# Analyticity strip and left-hand cut for exponentially decaying potentials

Exponential decay of a potential guarantees a strip of complex wave numbers into which its scattering matrix can be continued. We derive this twice: by iterating a Volterra equation in the radius, and by expanding the outgoing solution in decaying exponentials. At each **Predict**, settle on an answer before reading on.

## 1. Conventions and the claims

A nonrelativistic particle of reduced mass $m$ moves in a real, local, central potential $V(r)$ that is independent of energy and continuous for $r>0$. We treat the s wave. With $E=\dfrac{\hbar^2k^2}{2m}$ and $U(r)=\dfrac{2m}{\hbar^2}\,V(r)$, the radial equation is

$$\psi''+k^2\psi=U(r)\,\psi. \tag{1}$$

The premise of exponential decay is

$$|U(r)|\le C\,\frac{e^{-\mu r}}{r},\qquad \mu>0. \tag{2}$$

A potential with $|U|\le C'e^{-\mu r}$ obeys (2) with any smaller positive decay constant in place of $\mu$. An open strip derived from (2) therefore holds for it with the same width.

The **regular solution** $\varphi(k,r)$ of (1) has $\varphi=0$ and $\varphi'=1$ at $r=0$. For real $k\ne0$, its form at large $r$ defines the **Jost function** $F$, the S-matrix element $S$ and the phase shift $\delta$:

$$\varphi\to\frac{F(-k)e^{ikr}-F(k)e^{-ikr}}{2ik},\qquad S(k)=\frac{F(-k)}{F(k)}=e^{2i\delta}. \tag{3}$$

Because $\varphi$ is real, $F(-k)=F(k)^*$. A real zero of $F$ would thus make $\varphi'^2+k^2\varphi^2$ tend to zero. By (1), the logarithmic derivative of this sum is at most $|U|/|k|$ in magnitude, which is integrable at infinity, so the sum cannot tend to zero. Hence $F(k)\neq0$ for real $k\ne0$.

For complex $k$, $F$ and $S$ mean the analytic continuations of these functions. The physical sheet of the energy is $\operatorname{Im}k>0$, logarithms take their principal branch, and "meromorphic" means analytic up to poles. The attractive **Yukawa potential** is

$$U(r)=-g\,\frac{e^{-\mu r}}{r},\qquad g>0, \tag{4}$$

and satisfies (2) with $C=g$. There are two claims to prove.

- **The strip.** $F$ is analytic for $\operatorname{Im}k>-\mu/2$, and $S$ is meromorphic for $|\operatorname{Im}k|<\mu/2$.
- **The cut.** For the Yukawa potential, $S$ has a cut on the negative energy axis that starts at $E_L=-\hbar^2\mu^2/8m$. The effective-range series diverges for $|E|>|E_L|$.

## 2. First route: iterate the Volterra equation

### The regular solution is entire

Variation of constants turns (1) and the conditions at the origin into

$$\varphi(k,r)=\frac{\sin kr}{k}+\int_0^r\frac{\sin k(r-s)}{k}\,U(s)\,\varphi(k,s)\,ds. \tag{5}$$

Write $\varphi=\sum_n\varphi_n$, where $\varphi_0=\sin(kr)/k$ and $\varphi_{n+1}$ is the integral in (5) with $\varphi_n$ inserted.

> **Predict.** Does this series need a weak potential in order to converge?

It converges at any strength, because the ordered integration limits supply a factorial. Put $\nu=|\operatorname{Im}k|$. From $\sin(kx)/k=\int_0^x\cos kt\,dt$ we get $|\sin(kx)/k|\le xe^{\nu x}$ for $x\ge0$. Define

$$Q(r)=\int_0^r s\,|U(s)|\,ds\le\frac{C}{\mu}.$$

Suppose that $|\varphi_n|\le re^{\nu r}Q^n/n!$, which is true for $n=0$. Using $r-s\le r$,

$$|\varphi_{n+1}|\le re^{\nu r}\int_0^r Q'(s)\,\frac{Q(s)^n}{n!}\,ds=re^{\nu r}\,\frac{Q(r)^{n+1}}{(n+1)!}.$$

The bound holds for all $n$ by induction, and summing it gives

$$|\varphi(k,r)|\le M\,r\,e^{\nu r},\qquad M=e^{C/\mu}. \tag{6}$$

Each $\varphi_n$ is entire and even in $k$, and the series converges uniformly on bounded sets of $k$. By the Weierstrass theorem, $\varphi$ is entire and even in $k$ at each fixed $r$.

### The strip

For real $k$, write the sines in (5) as exponentials and let $r\to\infty$. Comparing the coefficient of $e^{-ikr}$ with (3) gives

$$F(k)=1+\int_0^\infty e^{ikr}\,U(r)\,\varphi(k,r)\,dr. \tag{7}$$

> **Predict.** The potential decays as $e^{-\mu r}$. Does the bound on this integrand stop decaying at $\operatorname{Im}k=-\mu$ or at $\operatorname{Im}k=-\mu/2$?

It stops at $-\mu/2$, because two factors grow. By (2) and (6), the modulus of the integrand is at most

$$CM\,e^{(\nu-\operatorname{Im}k-\mu)r}.$$

In the upper half-plane $\nu=\operatorname{Im}k$, and the exponential is $e^{-\mu r}$. In the lower half-plane both $e^{ikr}$ and the bound on $\varphi$ grow as $e^{\nu r}$, and the exponential is $e^{-(\mu-2\nu)r}$.

The integral therefore converges uniformly on compact subsets of $\operatorname{Im}k>-\mu/2$, and $F$ is analytic there. Likewise $F(-k)$ is analytic for $\operatorname{Im}k<\mu/2$. Since $F$ does not vanish identically, the quotient $S$ is meromorphic in the overlap $|\operatorname{Im}k|<\mu/2$, with its poles among the zeros of $F$. This proves the first claim.

### The edge of the strip for the Yukawa potential

An upper bound does not prove that a singularity exists, so we now extract the growing part of $\varphi$. Take the potential (4), set $k=i\kappa$ with $\operatorname{Re}\kappa>0$, and define $u(r)=e^{-\kappa r}\varphi(i\kappa,r)$. Equations (5) and (7) become

$$2\kappa u(r)=1-e^{-2\kappa r}+\int_0^r\left[1-e^{-2\kappa(r-s)}\right]U(s)u(s)\,ds,$$

$$F(i\kappa)=1+\int_0^\infty U(s)u(s)\,ds.$$

> **Predict.** What does $2\kappa u(r)$ approach at large $r$?

It approaches $F(i\kappa)$. Subtracting the two equations gives $2\kappa u=F(i\kappa)+D$, where

$$D=-e^{-2\kappa r}-\int_r^\infty Uu\,ds-\int_0^r e^{-2\kappa(r-s)}\,Uu\,ds.$$

By (6), $|Uu|\le gMe^{-\mu s}$. Bounding the three terms in turn yields

$$|D|\le\left(1+\frac{gM}{\mu}+gMr\right)e^{-br},\qquad b=\min(2\operatorname{Re}\kappa,\ \mu). \tag{8}$$

Because $\varphi$ is even in $k$, the same function $u$ gives $F$ in the lower half-plane. For $0<\operatorname{Re}\kappa<\mu/2$,

$$F(-i\kappa)=1-g\int_0^\infty e^{-(\mu-2\kappa)r}\,\frac{u(r)}{r}\,dr.$$

> **Predict.** Replace $u$ by its limit at large $r$. Is the singularity at $\kappa=\mu/2$ a pole or a logarithm?

The factor $1/r$ makes it a logarithm. Split the integral into three pieces.

1. The range $r<1/\mu$ is finite and contributes an entire function of $\kappa$.
2. The part containing $D$ on $r>1/\mu$ has, by (8), the exponential factor $e^{(2\operatorname{Re}\kappa-\mu-b)r}$. This decays for $0<\operatorname{Re}\kappa<\mu$, so the part is analytic in that wider band.
3. The part containing $F(i\kappa)$ on $r>1/\mu$ contributes $-gF(i\kappa)\,\mathrm E_1(z)/2\kappa$, with $z=1-2\kappa/\mu$.

Here $\mathrm E_1$ is the exponential integral. With Euler's constant $\gamma$,

$$\mathrm E_1(z)=\int_1^\infty\frac{e^{-zt}}{t}\,dt=-\ln z-\gamma+\int_0^z\frac{1-e^{-t}}{t}\,dt,$$

and the last integral is entire. Collect the analytic pieces in a function $R$, and rename the argument $k=-i\kappa$, so that $2\kappa=2ik$:

$$\boxed{F(k)=\frac{g}{2ik}\,F(-k)\,\ln\!\left(1-\frac{2ik}{\mu}\right)+R(k)} \tag{9}$$

The function $R$ is analytic for $-\mu<\operatorname{Im}k<0$. So is $F(-k)$, which does not vanish identically. Equation (9) thus continues $F$ beyond the strip and shows a logarithmic branch point at $k=-i\mu/2$.

## 3. Second route: expand in decaying exponentials

This route starts again from Section 1 and uses no result of Section 2. Its premise is that the potential is a superposition of exponentials with a bounded weight:

$$U(r)=\int_\mu^\infty w(\sigma)\,e^{-\sigma r}\,d\sigma,\qquad |w(\sigma)|\le C. \tag{10}$$

Since $\int_\mu^\infty e^{-\sigma r}d\sigma=e^{-\mu r}/r$, this premise implies (2), and the Yukawa potential has the constant weight $w=-g$.

### A recursion in the decay rate

Seek a solution of (1) of the form $f=e^{ikr}h(r)$ with $h\to1$ at infinity. With the abbreviation $p=2ik$, it must satisfy $h''+ph'=Uh$. Try

$$h(r)=1+\int_\mu^\infty\rho(\sigma)\,e^{-\sigma r}\,d\sigma. \tag{11}$$

> **Predict.** What does the operator $d^2/dr^2+p\,d/dr$ do to $e^{-\sigma r}$, and for which $k$ can that action not be undone?

It multiplies the exponential by $\sigma(\sigma-p)$, which vanishes at $p=\sigma$, that is, at $k=-i\sigma/2$. In the product $Uh$ the decay rates add. The equation for $h$ is therefore satisfied if

$$\sigma(\sigma-p)\,\rho(\sigma)=w(\sigma)+\int_\mu^{\sigma-\mu}w(\sigma-\tau)\,\rho(\tau)\,d\tau, \tag{12}$$

where the integral is absent for $\sigma<2\mu$.

Let $p$ lie off the real ray $[\mu,\infty)$. On $\mu\le\sigma<2\mu$, equation (12) gives $\rho=w/[\sigma(\sigma-p)]$ directly. On $2\mu\le\sigma<3\mu$, its right side needs $\rho$ on the first interval, which is now known. Continuing in this way determines $\rho$ at any $\sigma$ in finitely many steps.

Substitute each step into the next and integrate over $\sigma$:

$$h(0)=1+\sum_{n=1}^\infty\int\prod_{j=1}^n\frac{w(\sigma_j-\sigma_{j-1})\,d\sigma_j}{\sigma_j(\sigma_j-p)}. \tag{13}$$

Here $\sigma_0=0$, and the integration region is $\sigma_j\ge\sigma_{j-1}+\mu$.

> **Predict.** For which complex $p$ does this sum converge?

It converges for every $p$ off the ray. The region lies inside the ordered region $\mu\le\sigma_1\le\dots\le\sigma_n$. Over that region, a symmetric integrand gives $1/n!$ of its integral over all $\sigma_j\ge\mu$. The $n$th term is thus at most $(CJ)^n/n!$ in modulus, where

$$J(p)=\int_\mu^\infty\frac{d\sigma}{\sigma\,|\sigma-p|}.$$

The function $J$ is bounded on each compact set that avoids the ray. The series converges uniformly on such sets, so $h(0)$ is analytic in the $p$ plane cut along $[\mu,\infty)$.

The same estimate gives $\int|\rho|\,d\sigma\le e^{CJ}-1$. This justifies differentiating (11) under the integral for $r>0$ and exchanging the integrations in $Uh$. Hence $f$ does solve (1), with $h\to1$ and $h'\to0$ at infinity.

### The strip

For real $k\neq0$, the Wronskian $f\varphi'-f'\varphi$ is independent of $r$. At infinity, (3) gives it the value $F(k)$. At the origin, $\varphi/r\to1$, and $rh'\to0$ by dominated convergence, because $\sigma re^{-\sigma r}\le1$ and $\rho$ is integrable. The Wronskian there equals $h(0)$, so

$$F(k)=h(0).$$

Thus $F$ is analytic in the whole $k$ plane apart from the ray running from $-i\mu/2$ to $-i\infty$. The function $S$ is meromorphic apart from that ray and its mirror image, which runs upward from $i\mu/2$. The half-plane $\operatorname{Im}k>-\mu/2$ avoids the first ray, and the strip $|\operatorname{Im}k|<\mu/2$ avoids both. This proves the first claim for the potentials (10).

### The start of the ray for the Yukawa potential

Set $w=-g$ and take $0<\operatorname{Re}p<2\mu$.

> **Predict.** Which of the denominators $\sigma_j-p$ in (13) can vanish in this band?

The first one can, and the others cannot, since $\sigma_j\ge j\mu$. Separate the first variable by writing $\sigma_1=\sigma$ and $\sigma_{j+1}=\sigma+\tau_j$:

$$F(k)=1-g\int_\mu^\infty\frac{B(p,\sigma)}{\sigma(\sigma-p)}\,d\sigma, \tag{14}$$

$$B(p,\sigma)=1+\sum_{n=1}^\infty(-g)^n\int\prod_{j=1}^n\frac{d\tau_j}{(\tau_j+\sigma)(\tau_j+\sigma-p)}.$$

The region is now $\tau_j\ge\tau_{j-1}+\mu$ with $\tau_0=0$. By the same factorial estimate, $B$ is analytic in both variables for $p$ in the band and $\operatorname{Re}(\sigma-p)>-\mu$. This domain contains all real $\sigma\ge\mu$ as well as the point $\sigma=p$, and $B$ stays bounded as $\sigma\to\infty$.

> **Predict.** The singular part of (14) is governed by $B(p,p)$. Which function is that?

At $\sigma=p$ the denominators become $\tau_j(\tau_j+p)$. These are the denominators of (13) with $p$ replaced by $-p$, so $B(p,p)=F(-k)$. Add and subtract this value in (14):

$$F(k)=-gF(-k)\int_\mu^\infty\frac{d\sigma}{\sigma(\sigma-p)}+\left[1-g\int_\mu^\infty\frac{B(p,\sigma)-B(p,p)}{\sigma(\sigma-p)}\,d\sigma\right].$$

Inside the bracket, the zero of the numerator cancels the zero of $\sigma-p$, and the integrand is bounded by a constant times $\sigma^{-2}$ at large $\sigma$. The bracket is therefore analytic throughout the band. Partial fractions give the remaining integral:

$$\int_\mu^\infty\frac{d\sigma}{\sigma(\sigma-p)}=-\frac1p\ln\!\left(1-\frac p\mu\right).$$

With $p=2ik$, the band is $-\mu<\operatorname{Im}k<0$ and the bracket is $R(k)$. We have obtained (9) again, with the same coefficient and the same domain.

## 4. The left-hand cut and the effective-range series

Either route now leads to the second claim. Replace $k$ by $-k$ in (9) and divide by $F(k)$.

> **Predict.** The coefficient of the logarithm in (9) contains all orders of $g$ through $F(-k)$. Which orders survive in the logarithmic term of $S$?

The Jost function cancels and leaves the first order:

$$S(k)=-\frac{g}{2ik}\ln\!\left(1+\frac{2ik}{\mu}\right)+\frac{R(-k)}{F(k)},\qquad 0<\operatorname{Im}k<\mu. \tag{15}$$

The last term is meromorphic, so it cannot cancel the branching of the logarithm. For every $g>0$, $S$ has a branch point at $k=i\mu/2$. This lies on the physical sheet, at the energy

$$\boxed{E_L=-\frac{\hbar^2\mu^2}{8m}} \tag{16}$$

The cut runs from $E_L$ toward more negative energies, which is why it is called the **left-hand cut**. On its two sides, $k=i\kappa\pm0$, the logarithm has imaginary part $\pm\pi$. Away from zeros of $F$, the jump is

$$S(i\kappa+0)-S(i\kappa-0)=\frac{i\pi g}{\kappa},\qquad \frac\mu2<\kappa<\mu. \tag{17}$$

The screening constant fixes where the cut starts, and the strength $g$ fixes the jump on the stretch $4E_L<E<E_L$.

Next define the effective-range function

$$K(k)=k\cot\delta=ik\,\frac{S+1}{S-1}.$$

Since $S(-k)=1/S(k)$, it is even in $k$, and it is meromorphic in the strip. Assume that it has no pole at $k=0$, which means that the scattering length $a_s$ is not zero. Its Taylor series, with effective range $r_e$, is then

$$K=-\frac1{a_s}+\frac12r_ek^2+\dots \tag{18}$$

> **Predict.** Could the branch point drop out of $K$, so that (18) converges in a disc larger than $|k|<\mu/2$?

It cannot. In such a disc $K$ would be analytic at $i\mu/2$, and $S=(K+ik)/(K-ik)$ would be meromorphic there, contradicting (15).

The disc $|k|<\mu/2$ lies inside the strip, where the singularities of $K$ are poles. The radius of convergence in $k$ is therefore $\mu/2$ or the distance to the nearest pole of $K$, whichever is smaller. In either case **the series diverges for $|E|>|E_L|$**, which completes the second claim.

### A check at weak coupling

Inserting $\varphi_0$ in (7), or keeping $n=1$ in (13), gives

$$F(k)=1+\frac{g}{2ik}\ln\!\left(1-\frac{2ik}{\mu}\right)+O(g^2).$$

With $x=4k^2/\mu^2=E/|E_L|$, equation (3) then gives $\delta=(g/4k)\ln(1+x)+O(g^2)$. Consequently

$$\lim_{g\to0}\frac{gK}{\mu^2}=\frac{x}{\ln(1+x)}=1+\frac x2-\frac{x^2}{12}+\dots$$

This function is analytic for $|x|<1$ and branches at $x=-1$. Its series has radius $|E_L|$ in energy, so it attains the bound.

Compared with the full weak-coupling function $x/\ln(1+x)$, the partial sums through $x^2$, $x^5$ and $x^{10}$ improve with order for $|x|<1$, but beyond $x=1$ the highest order eventually departs furthest. The function itself is smooth at $E=|E_L|$. The series fails there because of the branch point at $x=-1$, at the left edge of the plot, which lies equally far from threshold.

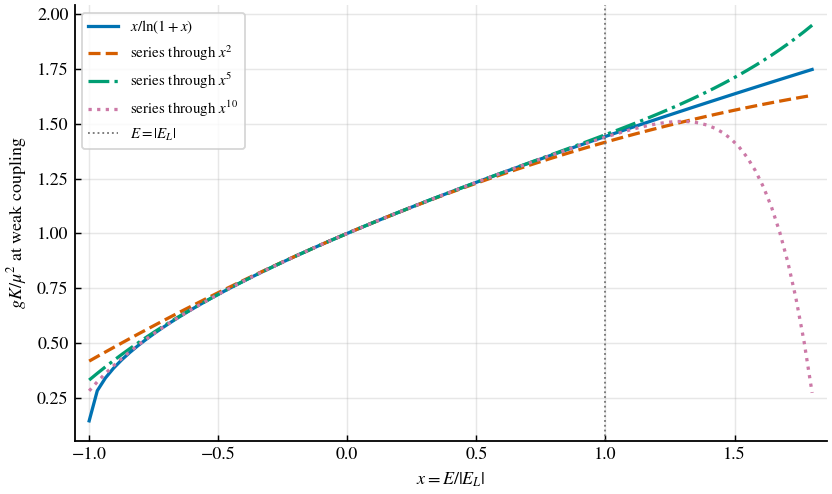

## 5. A Debye-screened proton

Take a fully ionised hydrogen plasma with electron and proton densities $n_e$ and a common temperature $T$. As the model, assume static, linear screening by both species. With elementary charge $q$, the linearised Boltzmann densities in an electrostatic potential $\Phi$ give the induced charge density $-2n_eq^2\Phi/k_BT$. Poisson's equation around a proton becomes $\nabla^2\Phi=\mu^2\Phi$ for $r>0$. Its decaying solution gives an electron the potential energy

$$V(r)=-\frac{q^2e^{-\mu r}}{4\pi\varepsilon_0r},\qquad \mu^2=\frac1{\lambda_D^2}=\frac{2n_eq^2}{\varepsilon_0k_BT}.$$

This is (4) with $g=mq^2/(2\pi\varepsilon_0\hbar^2)$, where $m$ is the electron–proton reduced mass.

> **Predict.** If the plasma is made more dilute at fixed temperature, does the branch point move toward threshold or away from it?

It moves toward threshold, because the screening length $\lambda_D$ grows. Equation (16) becomes

$$E_L=-\frac{\hbar^2n_eq^2}{4m\varepsilon_0k_BT}.$$

For $n_e$ = 10¹⁸ cm⁻³ and $T$ = 10⁵ K, the model gives:

| Quantity | Value |
|---|---|
| Screening length $\lambda_D$ | 15.4 nm |
| Coupling $g/\mu$ | 583 |
| Branch point $E_L$ | −0.0400 meV |
| Thermal energy $k_BT$ | 8.62 eV |
| Ratio $y_L=-E_L/k_BT$ | 4.64 × 10⁻⁶ |

The coupling exceeds one, and (15) to (17) still apply because neither route restricts it. The thermal energy exceeds $|E_L|$, so (18) diverges at $E=k_BT$. For a Maxwell distribution of relative velocities, the fraction of electron–proton pairs with $E<|E_L|$ is

$$P=\frac{2}{\sqrt\pi}\int_0^{y_L}\sqrt y\,e^{-y}\,dy.$$

Here $P$ = 7.5 × 10⁻⁹. In this model, that is an upper bound on the fraction of pairs for which the effective-range series converges.

## 6. What each route assumes

**Both routes** assume the single-channel s-wave equation (1), with a real, local, energy-independent potential. Neither assumes weak coupling. The statement about the series (18) needs $a_s\ne0$, and the plasma values need static, linear screening as well.

**The Volterra route** needs the size bound (2) to prove the strip, and no analyticity of $U$ in $r$. That bound does not force a cut: if $U$ vanishes beyond a finite radius, the integral (7) has a finite range and $F$ is entire.

To find the branch point, this route uses the Yukawa form in the tail of the integral. If $U$ obeys (2) and equals (4) beyond some radius $r_0$, the estimate (8) holds with $C$ in place of $g$. Splitting the integral at $r_0$ then produces the same logarithm. A change of the core thus alters neither $E_L$ nor the jump (17). The estimates given continue $F$ down to $\operatorname{Im}k>-\mu$.

**The exponential route** needs the representation (10) at every radius. This is a stronger premise, since it makes $U$ analytic for $\operatorname{Re}r>0$ and so excludes a nonzero potential that vanishes beyond a finite radius. It also yields a stronger conclusion: $F$ is analytic in the whole plane apart from one ray on the imaginary axis. To find the branch point, it uses the constant weight $w=-g$, which gives the logarithm in (9).

In the first route, the point $k=-i\mu/2$ is where two growing factors $e^{\nu r}$ balance the decay $e^{-\mu r}$. In the second, it is where $2ik$ meets the smallest decay rate in the potential. Both conditions read $2\kappa=\mu$, and both place the start of the left-hand cut at $E_L=-\hbar^2\mu^2/8m$.